# Finite well with mass mismatch: the assumption of energy-independent masses

## Statement

**Model.** A layer A of width $L$ lies at $|z|<L/2$ between two thick layers of B. The interfaces are abrupt, the bands are flat in each layer, and the in-plane wavevector is zero. Energies are counted from the conduction-band edge of A, and the edge of B lies at $V>0$. The band-edge masses are $m_A$ and $m_B$, with ratio $r=m_A/m_B$.

**Constant-mass result.** If each layer keeps its band-edge mass at all energies, a bound level $\varepsilon$ with $0<\varepsilon<V$ satisfies

$$\frac{k}{m_A}\tan\frac{kL}{2}=\frac{\kappa}{m_B}\ \text{(even)},\qquad -\frac{k}{m_A}\cot\frac{kL}{2}=\frac{\kappa}{m_B}\ \text{(odd)},$$

$$k=\frac{\sqrt{2m_A\varepsilon}}{\hbar},\qquad \kappa=\frac{\sqrt{2m_B(V-\varepsilon)}}{\hbar}.$$

The number of bound levels is

$$N=\left\lceil \frac{L\sqrt{2m_AV}}{\pi\hbar}\right\rceil ,$$

where $\lceil x\rceil$ is the least integer not smaller than $x$. The mass $m_B$ does not enter $N$.

**The assumption examined.** The masses are taken as independent of energy. In a two-band k.p model with gaps $G_A$, $G_B$ and one interband parameter $P$ common to both layers, they are instead

$$m_A(E)=m_A\left(1+\frac{E}{G_A}\right),\qquad m_B(E)=m_B\left(1-\frac{V-E}{G_B}\right),\qquad \frac{m_A}{m_B}=\frac{G_A}{G_B}.$$

It is presumed that $V<G_B$, so that both masses are positive for $0<E<V$.

**First correction.** To first order in the inverse gaps, the level moves from $\varepsilon$ to $\varepsilon+\Delta$ with

$$\boxed{\;\Delta=\frac{\varepsilon^2}{G_A}\;\frac{T/\theta-1}{1+\dfrac{2V}{\kappa L\,[\varepsilon+r(V-\varepsilon)]}}\;},\qquad \theta=\frac{kL}{2},$$

where $T=\tan\theta$ for even levels and $T=-\cot\theta$ for odd levels. All quantities on the right are those of the constant-mass solution.

**Sign.** The denominator is positive, so $\Delta$ has the sign of $T-\theta$. Two consequences follow.

- The ground level moves up for every width and depth covered by the model.
- The lowest odd level moves down if $\theta<\theta_c$ and up if $\theta>\theta_c$, where $\theta_c=$ 2.80 is the root of $-\cot\theta=\theta$ between $\pi/2$ and $\pi$.

**Count.** With the energy-dependent masses, the number of bound levels in $0<E<V$ becomes

$$N'=\left\lceil \frac{L\sqrt{2m_AV(1+V/G_A)}}{\pi\hbar}\right\rceil .$$

It is at least $N$, and $m_B$ is again absent.

## Size in a nitride well

The setting is a flat-band In$_x$Ga$_{1-x}$N well with $x=$ 0.15 and $L=$ 3 nm between GaN barriers. For GaN, $G_B=$ 3.44 eV is the compiled fundamental gap at 300 K (listed by Wing, 2021). The remaining parameters are assumed: a well gap $G_A=$ 2.9 eV, a conduction-band step $V=$ 0.35 eV and a barrier mass $m_B=$ 0.2 $m_e$, where $m_e$ is the free-electron mass. Any effect of strain is taken to be contained in these band edges. The common $P$ then fixes $m_A=$ 0.169 $m_e$.

The argument of the ceiling function is 1.19 for constant masses and 1.26 for energy-dependent masses. Both counts are therefore 2.

The correction is a sum of a well part and a barrier part, which are defined in step 4 of the proof. The last row gives the shift found by solving the secular equation with the full energy-dependent masses.

| Quantity (meV) | Ground level, even | Second level, odd |
|---|---:|---:|
| Constant-mass energy $\varepsilon$ | 96.4 | 328 |
| Well part of $\Delta$ | −1.02 | −10.9 |
| Barrier part of $\Delta$ | 2.03 | 0.0902 |
| First correction $\Delta$ | 1.01 | −10.8 |
| Shift from the full two-band equation | 1.04 | −10.2 |

The correction amounts to 1.05 percent of the ground energy and −3.30 percent of the second energy. For each level, the first correction differs from the full two-band shift by less than a tenth of the correction.

The downward shift of the second level is largest at an intermediate well width, both in the first correction and in the full two-band equation, while the ground level stays slightly raised throughout. The shifts are plotted against $L$ with $V=$ 0.35 eV, $G_A=$ 2.9 eV, $G_B=$ 3.44 eV and $m_B=$ 0.2 $m_e$ held fixed.

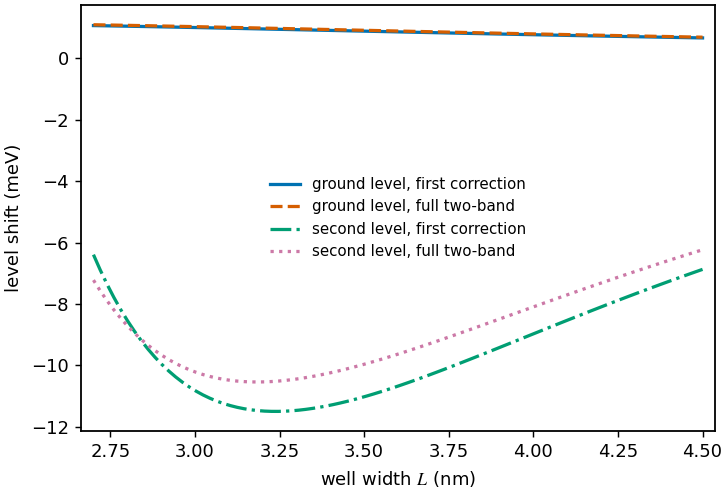

The two levels move in opposite directions, so their corrections add in the level spacing. The spacing is 231 meV with constant masses, and the first correction changes it by −11.8 meV. These energies belong to the model with the assumed parameters.

## Proof

### 1. Where the assumption enters

Let $f(z)$ be the conduction envelope and $g(z)$ the valence envelope. With $P$ real and the same in both layers, the two-band equations are

$$E_c f+P g'=Ef,\qquad -P f'+E_v g=Eg .$$

Here $E_c(z)$ and $E_v(z)$ are the band edges, and a prime denotes $d/dz$. The operator is Hermitian because $d/dz$ is anti-Hermitian. The model contains no further bands and no free-electron kinetic term.

The second equation gives $g=-Pf'/(E-E_v)$. Inserted in the first, it yields

$$-\frac{d}{dz}\left(\tau\frac{df}{dz}\right)+E_c f=Ef,\qquad \tau(z,E)=\frac{P^2}{E-E_v(z)} .$$

The band edges are bounded, so a jump of $f$ or $g$ would leave an unbalanced singular term in the first-order equations. Hence $f$ and $g$ are continuous. Since $\tau f'=-Pg$, the flux $\tau f'$ is continuous too.

Write $\tau=\hbar^2/[2m(z,E)]$ and $G=E_c-E_v$. At the local band edge, $E=E_c$, this gives

$$\frac{\hbar^2}{2m(z)}=\frac{P^2}{G(z)} ,$$

so that $m_A/G_A=m_B/G_B$. At another energy,

$$m(z,E)=m(z)\,\frac{E-E_v}{G}=m(z)\left(1+\frac{E-E_c}{G}\right).$$

With $E_c=0$ in A and $E_c=V$ in B, these are the masses given in the statement.

The constant-mass result follows when $E-E_v$ in the denominator of $\tau$ is replaced by $G$, separately in each layer. This is the step at which the assumption enters. It alters the equation inside the layers and the matching condition together, because the same $\tau$ appears in both.

### 2. Secular equations and the count

Let $m_A(E)$ and $m_B(E)$ be either the constant or the energy-dependent masses, and define

$$K=\frac{\sqrt{2m_A(E)E}}{\hbar},\qquad Q=\frac{\sqrt{2m_B(E)(V-E)}}{\hbar}.$$

The well is symmetric, so its bound states can be chosen even or odd. Inside the well, $f$ is $\cos Kz$ or $\sin Kz$. Outside, it decays as $e^{-Q|z|}$. Continuity of $f$ and of $f'/m$ at $z=L/2$ gives

$$\frac{K}{m_A(E)}\tan\frac{KL}{2}=\frac{Q}{m_B(E)},\qquad -\frac{K}{m_A(E)}\cot\frac{KL}{2}=\frac{Q}{m_B(E)} .$$

For constant masses these are the equations of the statement.

The right-hand side equals $\sqrt{2(V-E)/m_B(E)}/\hbar$. It is positive and falls to zero as $E\to V$, because $V-E$ decreases while $m_B(E)$ does not.

On the left, $K/m_A(E)=\sqrt{2E/m_A(E)}/\hbar$ increases with $E$, since $E/(1+E/G_A)$ does. $K$ increases as well. The left-hand side therefore rises from zero on each interval of $KL/2$ where it is positive. These intervals start at $KL/2=j\pi/2$ with $j=0,1,2,\dots$, where even $j$ belongs to even states and odd $j$ to odd states.

Each interval that starts below $E=V$ contains one crossing. Either the left-hand side diverges within the window, or it is still positive at $E=V$, where the right-hand side vanishes. The number of levels is thus the number of integers $j\ge 0$ with

$$j<\frac{L\,K(V)}{\pi}.$$

This number is $\lceil LK(V)/\pi\rceil$. For constant masses $K(V)=\sqrt{2m_AV}/\hbar$, which gives $N$. For energy-dependent masses $K(V)=\sqrt{2m_AV(1+V/G_A)}/\hbar$, which gives $N'$. The barrier mass drops out because $Q$ vanishes at $E=V$.

### 3. The first-order shift

To order the expansion, replace $G_A$ and $G_B$ by $G_A/\lambda$ and $G_B/\lambda$, with $m_A$, $m_B$ and $V$ held fixed. The value $\lambda=0$ gives constant masses, and $\lambda=1$ gives the two-band model. The difference of the two sides of the secular equation has a positive derivative with respect to $E$ at a level. By the implicit function theorem, the level is therefore a differentiable function of $\lambda$ near $\lambda=0$.

Let $f_0$ be the constant-mass envelope with energy $\varepsilon$ and $\tau_0=\hbar^2/[2m(z)]$. Let $f$, $E$ and $\tau$ be the corresponding quantities at $\lambda$. Multiply the equation for $f$ by $f_0$ and the equation for $f_0$ by $f$, subtract, and integrate over all $z$. In the integration by parts, the interface terms cancel because $f$, $f_0$, $\tau f'$ and $\tau_0f_0'$ are continuous. The terms at infinity vanish by decay. The result is

$$(E-\varepsilon)\int f_0 f\,dz=\int(\tau-\tau_0)\,f_0'f'\,dz .$$

From step 1,

$$\tau-\tau_0=-\lambda\,\tau_0\,\frac{E-E_c}{G}+O(\lambda^2).$$

To first order, $f$ may be replaced by $f_0$ and $E$ by $\varepsilon$ on the right. Setting $\lambda=1$ in the linear term gives

$$\Delta=\frac{1}{\int f_0^2\,dz}\left[-\frac{\varepsilon}{G_A}\,\frac{\hbar^2}{2m_A}\int_A f_0'^2\,dz+\frac{V-\varepsilon}{G_B}\,\frac{\hbar^2}{2m_B}\int_B f_0'^2\,dz\right].$$

The first term is the well part. It is negative because the mass in A is larger at $\varepsilon$ than at the band edge. The second term is the barrier part. It is positive because the mass in B is smaller at $\varepsilon$, which lies below the edge of B.

### 4. The integrals

Write $W=V-\varepsilon$. The secular equation reads $T=r\kappa/k$, and the definitions of $k$ and $\kappa$ give

$$\frac{r\kappa^2}{k^2}=\frac{W}{\varepsilon},\qquad T^2=\frac{rW}{\varepsilon}.$$

With unit amplitude inside the well, the squared envelope at the interface is $\cos^2\theta$ for an even state and $\sin^2\theta$ for an odd state. In both cases it equals

$$c=\frac{1}{1+T^2}=\frac{\varepsilon}{\varepsilon+rW}.$$

The integrals over the well are

$$\int_A f_0^2\,dz=\frac L2+S,\qquad \int_A f_0'^2\,dz=k^2\left(\frac L2-S\right).$$

Here $S=\sin(kL)/(2k)$ for even states and $S=-\sin(kL)/(2k)$ for odd states. Both cases give

$$S=\frac{Tc}{k}=\frac{r\kappa c}{k^2}=\frac{cW}{\kappa\varepsilon}.$$

The two barriers together contribute

$$\int_B f_0^2\,dz=\frac{c}{\kappa},\qquad \int_B f_0'^2\,dz=\kappa c .$$

The norm is therefore

$$M=\int f_0^2\,dz=\frac L2+\frac{cW}{\kappa\varepsilon}+\frac c\kappa=\frac L2+\frac{cV}{\kappa\varepsilon}.$$

With $\hbar^2k^2/2m_A=\varepsilon$ and $\hbar^2\kappa^2/2m_B=W$, the two parts of the shift become

$$\Delta_A=-\frac{\varepsilon}{G_A M}\left(\frac{\varepsilon L}{2}-\frac{cW}{\kappa}\right),\qquad \Delta_B=\frac{W}{G_B M}\,\frac{cW}{\kappa}.$$

These are the parts listed in the table.

### 5. The closed form

The common $P$ gives $1/G_B=r/G_A$. Adding the two parts yields

$$M\Delta=-\frac{\varepsilon^2L}{2G_A}+\frac{cW}{\kappa}\,\frac{\varepsilon+rW}{G_A}.$$

Since $c(\varepsilon+rW)=\varepsilon$, this reduces to

$$M\Delta=\frac{\varepsilon}{G_A}\left(\frac W\kappa-\frac{\varepsilon L}{2}\right).$$

The secular equation turns the first term in the bracket into

$$\frac{W}{\kappa}=\frac{\hbar^2\kappa}{2m_B}=\frac{\hbar^2kT}{2m_A}=\frac{\varepsilon T}{k},$$

and the second term is $\varepsilon L/2=\varepsilon\theta/k$. Hence

$$M\Delta=\frac{\varepsilon^2}{kG_A}\,(T-\theta).$$

Division by

$$M=\frac L2\left[1+\frac{2V}{\kappa L(\varepsilon+rW)}\right]$$

and use of $kL/2=\theta$ give the boxed formula.

### 6. The sign

The ground level is even and has $0<\theta<\pi/2$. The function $\tan\theta-\theta$ vanishes at $\theta=0$ and has the derivative $\tan^2\theta$, which is positive in this interval. Thus $T>\theta$ and $\Delta>0$: the barrier part outweighs the well part.

The lowest odd level has $\pi/2<\theta<\pi$. The function $-\cot\theta-\theta$ has the derivative $\cot^2\theta$, which is positive there. It rises from $-\pi/2$ at the lower end and diverges to $+\infty$ at the upper end, so it vanishes once, at $\theta_c$. Below $\theta_c$ the well part outweighs the barrier part, and the level moves down.

In the nitride model the second level has $\theta=$ 1.81, which is below $\theta_c$. This accounts for the opposite signs in the table.